Question: Why does the PAW density have three parts, and why does it integrate to the number of electrons?

In the projector augmented-wave (PAW) method an orbital is a smooth function plus, at each atom, an all-electron one-centre expansion minus a smooth one-centre expansion. If I square that, I get cross terms. Yet the density is written as n = ñ + Σ_a (n¹_a − ñ¹_a), with no cross terms at all. Where did they go? The smooth orbitals are not normalized to one either, so what makes the total charge come out right? And can I read the diagonal of the matrix ρ_ij as occupations, say the 2p σ and π occupations of a nitrogen atom in N₂?

Answer

Part of the cross terms reverses the sign of the smooth one-centre density. The rest collects into a single term that contains the part of the smooth orbital that the partial waves fail to represent. I will carry that term along, so that you can see which condition removes it from the density and which removes it from the total charge.

1. Premises and conventions

(P1) The orbitals ψ_ν are orthonormal over all space and have occupations f_ν ≥ 0, which include spin. Core electrons are not counted. The number density and the electron number are

n(r) = Σ_ν f_ν |ψ_ν(r)|²,   N = ∫ n d³r = Σ_ν f_ν.   (1)

The scalar product ⟨u|v⟩ = ∫ u* v d³r conjugates its first argument.

(P2) Each atom a has a sphere Ω_a, and the spheres do not overlap. Each atom carries a finite set of partial waves φ_i and smooth partners φ̃_i. The differences d_i = φ_i − φ̃_i vanish outside Ω_a. The indices i and j run over the functions of one atom, whose label I suppress where possible.

(P3) Each φ̃_i has a projector p̃_i that vanishes outside Ω_a and obeys the duality relation ⟨p̃_i|φ̃_j⟩ = δ_ij.

(P4) The orbital is obtained from a smooth orbital ψ̃_ν by the linear map

ψ_ν = T ψ̃_ν,   T = 1 + Σ_a Σ_i |d_i⟩⟨p̃_i|.   (2)

2. The orbital inside one sphere

Define the projections c_νi = ⟨p̃_i|ψ̃_ν⟩. Inside Ω_a define the two one-centre expansions and their difference,

ψ¹_ν = Σ_i c_νi φ_i,   ψ̃¹_ν = Σ_i c_νi φ̃_i,   χ_ν = ψ¹_ν − ψ̃¹_ν = Σ_i c_νi d_i,

and the remainder

η_ν = ψ̃_ν − ψ̃¹_ν.

All four functions are taken as zero outside the sphere. By (P2) no other atom's d_i reaches into Ω_a, so (2) reads ψ_ν = ψ̃_ν + χ_ν there. Equivalently,

ψ_ν = ψ¹_ν + η_ν,   ψ̃_ν = ψ̃¹_ν + η_ν   in Ω_a.   (3)

The true and the smooth orbital thus have the same remainder. Duality makes this remainder orthogonal to each projector of the atom:

⟨p̃_i|η_ν⟩ = c_νi − Σ_j δ_ij c_νj = 0.   (4)

Now I can state the completeness condition.

(C) Inside each sphere, each occupied ψ̃_ν is a linear combination of that atom's φ̃_i.

If ψ̃_ν = Σ_j b_j φ̃_j in the sphere, applying ⟨p̃_i| gives b_i = c_νi. Condition (C) is therefore the statement η_ν = 0.

3. Where the cross terms go

Take two orbitals μ and ν and multiply out (3):

ψ_μ* ψ_ν = ψ¹_μ* ψ¹_ν + η_μ* ψ¹_ν + ψ¹_μ* η_ν + η_μ* η_ν,

ψ̃_μ* ψ̃_ν = ψ̃¹_μ* ψ̃¹_ν + η_μ* ψ̃¹_ν + ψ̃¹_μ* η_ν + η_μ* η_ν.

On subtraction the terms quadratic in η cancel, and the linear ones combine into χ:

ψ_μ* ψ_ν = ψ̃_μ* ψ̃_ν + ψ¹_μ* ψ¹_ν − ψ̃¹_μ* ψ̃¹_ν + η_μ* χ_ν + χ_μ* η_ν.   (5)

Set μ = ν, multiply by f_ν and sum over ν. The first term on the right gives the smooth density

ñ = Σ_ν f_ν |ψ̃_ν|².

In the second term the partial waves do not depend on ν, so the sum over orbitals can be done first:

Σ_ν f_ν |ψ¹_ν|² = Σ_ij (Σ_ν f_ν c_νi* c_νj) φ_i* φ_j.

The third term has the same bracket with φ̃ in place of φ. That bracket is the one-centre density matrix,

ρ_ij = Σ_ν f_ν c_νi* c_νj = Σ_ν f_ν ⟨ψ̃_ν|p̃_i⟩⟨p̃_j|ψ̃_ν⟩.   (6)

The two one-centre densities, again taken as zero outside Ω_a, are

n¹_a = Σ_ij ρ_ij φ_i* φ_j,   ñ¹_a = Σ_ij ρ_ij φ̃_i* φ̃_j.   (7)

Between the spheres (2) gives ψ_ν = ψ̃_ν, so n = ñ there. A point lies in at most one sphere, and the regions can be joined into one formula:

n = ñ + Σ_a (n¹_a − ñ¹_a) + Σ_a Δ_a,   Δ_a = 2 Re Σ_ν f_ν η_ν* χ_ν.   (8)

Equation (8) follows from (P1) to (P4) with no further assumption. If you square ψ_ν = ψ̃_ν + ψ¹_ν − ψ̃¹_ν in Ω_a and sum with the weights f_ν, the three squares give ñ + n¹_a + ñ¹_a. By (8), your cross terms therefore sum to Δ_a − 2ñ¹_a. The part −2ñ¹_a turns the +ñ¹_a from the square into −ñ¹_a. Under (C) the part Δ_a vanishes, which leaves the three-part density

n(r) = ñ(r) + Σ_a [n¹_a(r) − ñ¹_a(r)].   (9)

Under (C) we also have ψ̃_ν = ψ̃¹_ν in each sphere, hence ñ = ñ¹_a there. The third part removes the smooth density from the sphere, and the second puts the true density in its place.

4. Properties of ρ

The occupations are real, so conjugating (6) gives

ρ_ji* = Σ_ν f_ν c_νj c_νi* = ρ_ij,

and ρ is Hermitian. For any complex numbers v_i,

Σ_ij v_i* ρ_ij v_j = Σ_ν f_ν |Σ_j c_νj v_j|² ≥ 0,   (10)

because f_ν ≥ 0. So ρ is positive semidefinite. Choosing v_j = φ_j(r) or v_j = φ̃_j(r) shows that n¹_a and ñ¹_a are real and non-negative at each point. None of this uses (C).

5. The charge sum rule

Define the overlaps over the sphere and their difference,

O_ij = ∫_Ω φ_i* φ_j d³r,   Õ_ij = ∫_Ω φ̃_i* φ̃_j d³r,   q_ij = O_ij − Õ_ij.

All three matrices are Hermitian. By (7), the integral of n¹_a − ñ¹_a is Σ_ij ρ_ij q_ij, the augmentation charge of atom a. Integrating (8) gives

N = ∫ ñ d³r + Σ_a Σ_ij ρ_ij q_ij + Σ_a ∫ Δ_a d³r.   (11)

Next insert (6) into the first two terms:

∫ ñ d³r + Σ_a Σ_ij ρ_ij q_ij = Σ_ν f_ν [⟨ψ̃_ν|ψ̃_ν⟩ + Σ_a Σ_ij ⟨ψ̃_ν|p̃_i⟩ q_ij ⟨p̃_j|ψ̃_ν⟩].

The square bracket is the expectation value of the Hermitian overlap operator

S = 1 + Σ_a Σ_ij |p̃_i⟩ q_ij ⟨p̃_j|.   (12)

The last term of (11) is built from

∫ Δ_a d³r = 2 Re Σ_ν f_ν Σ_i c_νi ⟨η_ν|d_i⟩.

It vanishes under (C), since then η_ν = 0. By (4) it also vanishes under a different condition:

(D) Each d_i is a linear combination of the projectors of its atom.

Under either (C) or (D), the sum rule is

N = ∫ ñ d³r + Σ_a Σ_ij ρ_ij q_ij = Σ_ν f_ν ⟨ψ̃_ν|S|ψ̃_ν⟩.   (13)

The normalization of the individual smooth orbitals follows from integrating (5) over the spheres and adding the region between them:

⟨ψ_μ|ψ_ν⟩ = ⟨ψ̃_μ|S|ψ̃_ν⟩ + Σ_a (⟨η_μ|χ_ν⟩ + ⟨χ_μ|η_ν⟩).   (14)

Either condition removes the last sum, so the occupied orbitals obey ⟨ψ̃_μ|S|ψ̃_ν⟩ = δ_μν. This answers your second question: the smooth orbitals are orthonormal with respect to S. Under (D) the last sum vanishes for arbitrary smooth functions, so T†T = S holds as an operator identity. Condition (D) secures the total charge (13), while (C) secures both (13) and the pointwise form (9).

6. Is ρ_ii an occupation?

Multiply φ_i and φ̃_i by a real number λ_i ≠ 0 and divide p̃_i by it. Duality and T are unchanged, and so are the orbitals. But

ρ_ij → ρ_ij/(λ_i λ_j),   q_ij → λ_i λ_j q_ij,   O_ij → λ_i λ_j O_ij.

A nonzero diagonal element of ρ can thus be given any positive value, and it has meaning together with a stated normalization of the partial waves. The products ρ_ij q_ij and ρ_ij O_ij are unchanged by the rescaling. In particular the one-centre charge

Q_a = ∫ n¹_a d³r = Σ_ij ρ_ij O_ij   (15)

is independent of it. Under (C), Q_a is the number of electrons in the sphere.

7. Illustration: 2p σ and π occupations in a model of N₂

Take two nitrogen atoms A and B, and put two electrons into each of the three bonding 2p orbitals, one σ and two π, so that N = 6. The 2s electrons are left out. The assumed parameters are a distance R = 1.1 Å, a sphere radius r_c = 0.5 Å, a Gaussian exponent β = 2 Å⁻² and an augmentation amplitude b = 2. Since 2r_c < R, the spheres do not overlap. All numbers below belong to this model.

On each atom let the local z axis point to the other atom, and let the x and y axes of the two atoms be parallel. With x_m = x, y, z and r measured from the atom, choose

φ̃_m = g_m = K x_m exp(−βr²),   K² = 4β (2β/π)^(3/2),

d_m = b K x_m w(r),   w = (1 − r²/r_c²)² for r < r_c and zero beyond.

The constant K normalizes g_m to one over all space, which fixes the scale left open in section 6. The angular integral of x_m x_m′ is (4π/3) r² δ_mm′, so the one-centre matrices are multiples of the unit matrix. With radial integrals from 0 to r_c,

W = ⟨d_m|g_m⟩ = (4π/3) b K² ∫ r⁴ w exp(−βr²) dr = 0.0612,

V = ⟨d_m|d_m⟩ = (4π/3) b² K² ∫ r⁴ w² dr = 0.0513,

Õ = (4π/3) K² ∫ r⁴ exp(−2βr²) dr = 0.151.

Then q = 2W + V = 0.174 and O = Õ + q = 0.325. The projectors p̃_m = d_m/W satisfy both (P3) and (D).

The smooth orbitals are

ψ̃_m = C_m (g_m^A + g_m^B),

with m = z for σ and m = x, y for π. They have different parities under x → −x and y → −y. They are therefore mutually orthogonal, before and after T is applied, and each projects onto the p̃_m of its own label alone. So ρ is diagonal, and reflection in the midplane makes it the same on both atoms.

The product of the two Gaussians is exp(−βR²/2) times a Gaussian of exponent 2β centred on the midpoint. Integrating gives the overlaps s_m = ⟨g_m^A|g_m^B⟩:

s_π = exp(−βR²/2),   s_σ = (βR² − 1) exp(−βR²/2).

We also need the projection of the neighbour's tail, t_m = ⟨p̃_m^A|g_m^B⟩. Seen from A, with u the cosine of the angle to the bond, the Gaussian of B is exp[−β(r² + R²)] exp(κu), where κ = 2βRr. Put h = (κ cosh κ − sinh κ)/κ³. The integrals of (1 − u²) exp(κu), u exp(κu) and u² exp(κu) from −1 to 1 are 4h, 2κh and 2(sinh κ)/κ − 4h. The polynomial factors are x² for π and z(R − z) for σ, which gives

t_π = (4π b K²/W) ∫ r⁴ w exp[−β(r² + R²)] h dr,

t_σ = (4π b K²/W) ∫ r⁴ w exp[−β(r² + R²)] [(2βR² + 2)h − (sinh κ)/κ] dr.

The projection on either atom is c_m = C_m(1 + t_m). The condition ⟨ψ̃_m|S|ψ̃_m⟩ = 1 and definition (6) become

2C_m² [1 + s_m + q(1 + t_m)²] = 1,

ρ_mm = 2c_m² = (1 + t_m)² / [1 + s_m + q(1 + t_m)²].

The results, for the σ orbital and for each π orbital, are:

• Overlap s: σ 0.423, π 0.298
• Tail projection t: σ 0.375, π 0.109
• Diagonal element ρ_mm: σ 1.080, π 0.814
• Smooth charge 4C²(1 + s): σ 1.625, π 1.717
• Augmentation charge of both atoms, 2qρ_mm: σ 0.375, π 0.283
• One-centre charge per atom, Oρ_mm: σ 0.350, π 0.264

Each orbital holds two electrons, yet ρ_σσ exceeds ρ_ππ. Since q is common to the channels, the difference comes from the neighbour through s and t. The trace of ρ is 2.708, below the 3 electrons per atom, and the one-centre charge (15) is Q_a = 0.879.

Summing over the σ orbital and both π orbitals, the two terms of (13) are

∫ ñ d³r + Σ_a Σ_m q ρ_mm = 5.059 + 0.941 = 6.000.

As a check that does not use S, form ψ_m = Tψ̃_m, integrate n − ñ numerically over both spheres and add the smooth charge. The result is 6.000 electrons.

Condition (C) does not hold in this model, because the remainder in sphere A is η_m = C_m (g_m^B − t_m g_m^A). On the bond axis, at r_c/2 from A towards B, the π orbitals vanish and the terms of (8) are

ñ = 1.163 Å⁻³,   n¹ = 3.126 Å⁻³,   ñ¹ = 0.604 Å⁻³,   Δ = 0.597 Å⁻³.

The three-part density there is 3.685 Å⁻³, and adding Δ gives the directly squared value 2|ψ_σ|² = 4.282 Å⁻³. By (D), Δ integrates to zero over each sphere, so the three-part density still carries all six electrons.

The three-part density falls short of the true density on the side of A that faces B and exceeds it on the far side, so their difference Δ changes sign at the nucleus. The figure shows both, together with ñ and Δ, along the bond axis through sphere A, for R = 1.1 Å, r_c = 0.5 Å, β = 2 Å⁻² and b = 2. At the surface of the sphere Δ vanishes and both densities join ñ.

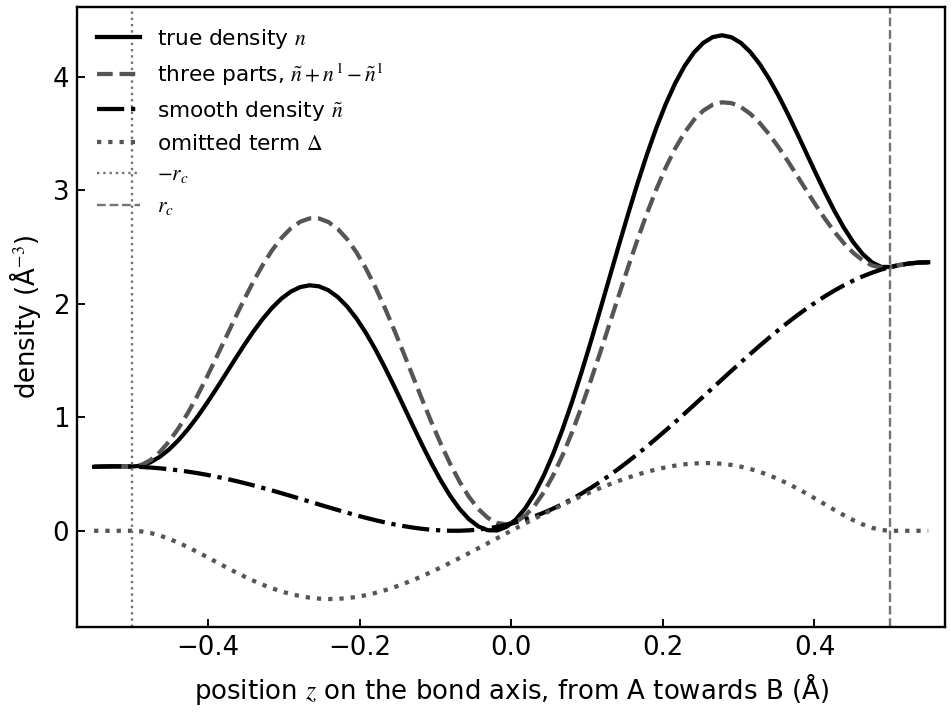

